# Charged acceptor in a layer: extrapolating to the isolated defect

## Problem

A model of a Nb acceptor in monolayer WSe2 places a point charge $q=-e$ in the mid-plane of a layer. The cell is repeated in all three directions, has in-plane area $S$ and height $c$, and contains a uniform neutralising background. The ionisation energy is

$$IE=E(-)-E(0)-E_V ,$$

with $E(-)$ and $E(0)$ the energies of the charged and neutral cells and $E_V$ the energy of the valence-band edge. In the model, $E(0)$ and $E_V$ do not depend on the cell size. The size dependence of $E(-)$ is the Coulomb energy of the point charge with its images and the background. The layer does not polarise in parts (a) and (b).

The cells are hexagonal, with $n\times n$ units and $S=\tfrac{\sqrt3}{2}n^2\ell^2$. The lattice constant $\ell$ = 3.282 Å is the compiled value for 2H-WSe2 at 300 K (arXiv:1605.07067), taken over for the model layer. The made-up readings of $IE$ are:

| $n$ | $c$ = 40 Å | $c$ = 60 Å |
|---|---|---|
| 6 | 0.3575 eV | 0.8066 eV |
| 8 | 0.3498 eV | 0.6023 eV |

(a) Derive the dependence of $IE$ on $S$ and $c$ for $c$ comparable to or larger than $\sqrt S$.

(b) Find the ionisation energy $IE_0$ of the isolated defect.

(c) Let the layer polarise as a slab with an assumed out-of-plane dielectric constant $\varepsilon$ = 8. Decide whether the coefficient of $c/S$ changes.

Equations are written in SI form; lengths are given in Å and energies in eV or meV. The mean electrostatic potential in the cell is set to zero.

## Attempt at (b): WRONG

**This attempt contains an error, and its answer is wrong.**

1. The size dependence is $IE=IE_0+a/\sqrt S+b\,c/S$, with $b=e^2/(24\varepsilon_0)$.
2. The charge sits inside the layer, so its Coulomb energies are reduced by $\varepsilon$. Therefore $b$ is replaced by $b/\varepsilon$.
3. Define $u_n=IE-(b/\varepsilon)\,c/S$. Since $1/\sqrt S$ is proportional to $1/n$, a straight line in $1/n$ through the two cells gives
$$IE_0=\frac{8u_8-6u_6}{8-6}.$$
4. The readings at $c$ = 40 Å give $IE_0$ = 0.411 eV. **(Wrong answer.)**

## The symptom

The isolated defect has no cell height, so $IE_0$ cannot depend on $c$. The same steps applied to the readings at $c$ = 60 Å give 0.116 eV instead of 0.411 eV.

The readings also supply the coefficient directly. At fixed $S$ the term $a/\sqrt S$ cancels from a difference:

$$b=S\,\frac{IE(S,c_2)-IE(S,c_1)}{c_2-c_1}.$$

This gives 7.541 eV Å for $n=6$ and 7.537 eV Å for $n=8$. The undivided coefficient $e^2/(24\varepsilon_0)$ is 7.540 eV Å, whereas the attempt used 0.942 eV Å.

## The faulty line

Line 2 is at fault. The term $b\,c/S$ is the energy of the laterally averaged field, which extends over the whole cell height. Dividing it by $\varepsilon$ treats the vacuum as if it were filled with the layer material. Part (c) shows this explicitly.

## Mended derivation

### (a) The size dependence

**Energy of the periodic charge.** The potential of the point charges and background is

$$\phi(\mathbf r)=\frac{q}{\varepsilon_0Sc}\sum_{\mathbf K\neq0}\frac{e^{i\mathbf K\cdot\mathbf r}}{K^2}.$$

Its mean is zero, so the uniform background contributes nothing to $\tfrac12\int\rho\phi$. With the self-energy of the point charge removed,

$$E_{per}-E_{iso}=\frac q2\lim_{r\to0}\left[\phi(\mathbf r)-\frac{q}{4\pi\varepsilon_0r}\right].$$

Write $\mathbf K=(\mathbf G,g)$, with $\mathbf G$ in the plane and $g=2\pi m/c$, and let $\mathbf r$ approach zero within the plane.

**Terms with $\mathbf G=0$.** Here

$$\sum_{m\neq0}\frac{c^2}{4\pi^2m^2}=\frac{c^2}{12},$$

so these terms contribute the energy

$$\frac q2\cdot\frac{q}{\varepsilon_0Sc}\cdot\frac{c^2}{12}=\frac{q^2c}{24\varepsilon_0S}.$$

This result depends on the area of the cell but not on its in-plane shape.

**Terms with $\mathbf G\neq0$.** The sum over $g$ is

$$\sum_g\frac1{G^2+g^2}=\frac{c}{2G}\coth\frac{Gc}{2}
=\frac{c}{2G}\left(1+\frac{2}{e^{Gc}-1}\right).$$

The 1 in the bracket describes a single plane of point charges with a neutralising sheet in the same plane. Once $q/(4\pi\varepsilon_0r)$ is subtracted, length scaling requires its energy to have the form

$$\frac{q^2}{4\pi\varepsilon_0}\frac{C}{\sqrt S}.$$

The other part of the bracket gives the remainder

$$\Delta=\frac{q^2}{2\varepsilon_0S}\sum_{\mathbf G\neq0}\frac{1}{G\,(e^{Gc}-1)}.$$

**The constant $C$.** Measure lengths in units of $\sqrt S$ and split

$$\frac1r=\frac{\mathrm{erfc}(\sqrt\pi r)}r+\frac{\mathrm{erf}(\sqrt\pi r)}r .$$

- The short-range part is summed over the lattice points $\mathbf R$. Removing the self term subtracts $\lim_{r\to0}\mathrm{erf}(\sqrt\pi r)/r=2$.
- Removing the mean of the short-range part subtracts $2\pi\int_0^\infty\mathrm{erfc}(\sqrt\pi r)\,dr=2$.
- The long-range part has the two-dimensional Fourier transform $(2\pi/G)\,\mathrm{erfc}(G/2\sqrt\pi)$ and is summed over $\mathbf G\neq0$.

For square and hexagonal lattices of unit area, the vectors $\mathbf G/2\pi$ form the same lattice up to a rotation. The two sums are then equal. Half the resulting potential is

$$C=-2+\sum_{\mathbf R\neq0}\frac{\mathrm{erfc}(\sqrt\pi R)}{R}.$$

The sum gives $C$ = −1.9501 for a square cell and $C$ = −1.9605 for a hexagonal one.

**Result.** For a square cell, $S=L^2$ and the smallest nonzero $G$ is $2\pi/L$. Hence

$$E_{per}-E_{iso}=\frac{q^2}{4\pi\varepsilon_0}\left[\frac{C}{L}+\frac{\pi c}{6L^2}\right]+O\!\left(\frac{q^2}{\varepsilon_0L}e^{-2\pi c/L}\right).$$

For the acceptor $q^2=e^2$. Dropping the remainder gives, for either cell shape,

$$\boxed{IE(S,c)=IE_0+\frac{a}{\sqrt S}+\frac{b\,c}{S},\qquad a=\frac{Ce^2}{4\pi\varepsilon_0},\qquad b=\frac{e^2}{24\varepsilon_0}}$$

For a defect of charge $q$, both coefficients carry $q^2$ in place of $e^2$.

**Order of limits.** The size correction has no limit that is independent of the path along which $L$ and $c$ grow:

- With $c=\kappa L$ and $\kappa>0$ fixed, every term, including $\Delta$, scales as $1/L$. The correction tends to zero.
- With $c=\kappa L^2$, the correction tends to $q^2\kappa/(24\varepsilon_0)$.
- With $L$ fixed and $c\to\infty$, the correction grows without bound.
- With $c$ fixed and $L\to\infty$, the exponent $2\pi c/L$ tends to zero. The remainder may then not be dropped, and the boxed formula does not apply.

Extrapolation to $IE_0$ therefore follows a path such as $c=\kappa L$, or subtracts $b\,c/S$ first, as in part (b).

### (b) The isolated defect

For a hexagonal cell the smallest nonzero $G$ is $4\pi/(\sqrt3\,n\ell)$. Among the four cells, $\Delta$ is largest for $n=8$ and $c$ = 40 Å. Its leading term there, from the six shortest $\mathbf G$, is 0.052 meV, which is less than one unit in the last digit of the readings.

Now subtract the undivided term, $u_n=IE-b\,c/S$:

| $c$ (Å) | $u_6$ (eV) | $u_8$ (eV) | $IE_0=(8u_8-6u_6)/2$ (eV) |
|---|---|---|---|
| 40 | -0.5405 | -0.1554 | 1.000 |
| 60 | -0.5405 | -0.1554 | 1.000 |

The two values of $IE_0$ differ by 0.53 meV. Each reading is rounded by at most 0.05 meV. The extrapolation multiplies this by at most $(8+6)/2=7$, so rounding alone permits a difference of up to 0.70 meV. The symptom has gone.

The slope provides a second check. The readings at $c$ = 40 Å give $a$ = −28.24 eV Å, while the lattice sum gives −28.23 eV Å.

**Answer to (b):** $IE_0$ = 1.00 eV for this model.

### (c) A layer that polarises

Average the charge over the plane. The defect becomes a sheet of density $q/S$ at $z=0$, and the background has density $-q/(Sc)$. Gauss's law and symmetry give

$$D(z)=\frac qS\left(\frac12-\frac zc\right),\qquad 0<z<\frac c2,$$

with $D(-z)=-D(z)$. Let the dielectric constant be $\varepsilon$ for $|z|<t/2$ and 1 elsewhere. The field energy is

$$W=\frac S2\int_{-c/2}^{c/2}\frac{D^2}{\varepsilon_0\varepsilon(z)}\,dz
=\frac{q^2c}{24\varepsilon_0S}\left[1-\left(1-\frac1\varepsilon\right)\left(1-\left(1-\frac tc\right)^3\right)\right].$$

Two cases settle the question:

- For $t=c$, the material fills the cell and $W=q^2c/(24\varepsilon_0\varepsilon S)$. This is the coefficient assumed in the faulty line.
- For $t$ fixed and $c\gg t$,
$$W=\frac{q^2}{24\varepsilon_0S}\left[c-3t\left(1-\frac1\varepsilon\right)+O\!\left(\frac{t^2}{c}\right)\right].$$

In $W$, the dielectric constant enters a term in $1/S$ that does not grow with $c$. The coefficient of $c/S$ remains $b$. The fields with $\mathbf G\neq0$ decay in the vacuum as $e^{-Gz}$, so they add no term linear in $c$.

As an example, let the model slab have thickness $t$ = 6.48 Å, half the compiled height 12.96 Å of the 2H cell (300 K, arXiv:1605.07067). Between $c$ = 40 Å and 60 Å, the mean slope of $W$ with $c$ is 0.958 times $b/S$. The faulty line would make this factor 0.125.

As vacuum is added, does $W$ grow as it does without polarisation, or as it does in a cell filled with material? The plot shows $W$ against $c$ for the $n=6$ cell, with $\varepsilon$ = 8 in the material and the slab thickness held at $t$ = 6.48 Å. The slab curve starts on the filled-cell line at $c=t$, but then turns upwards and approaches the slope of the line without polarisation, remaining below it.

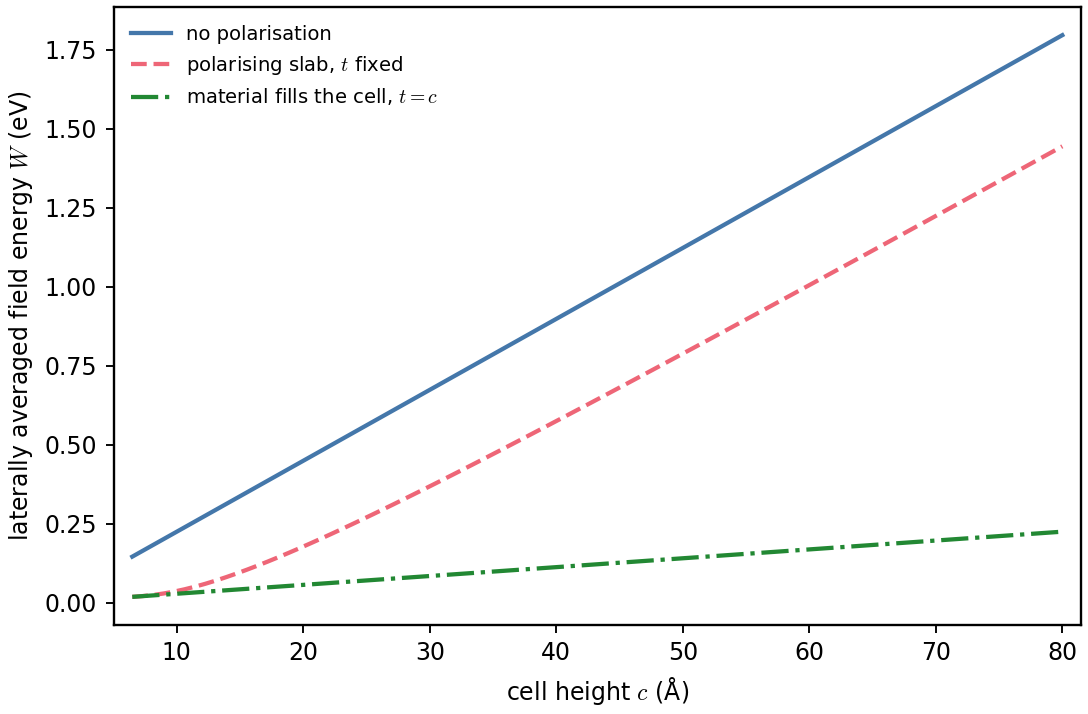

**Answer to (c):** the coefficient $b$ does not change.

## Size of the error

Using $b/\varepsilon$ leaves the amount $b(1-1/\varepsilon)\,c/S$ in each $u_n$. The straight line in $1/n$ carries this into the intercept as

$$\delta IE_0=-b\left(1-\frac1\varepsilon\right)\frac{c}{\sqrt{S_6S_8}} .$$

For the model cells this is −0.589 eV at $c$ = 40 Å and −0.884 eV at $c$ = 60 Å. The error is proportional to $c$, so adding vacuum at fixed $S$ makes the wrong answer worse.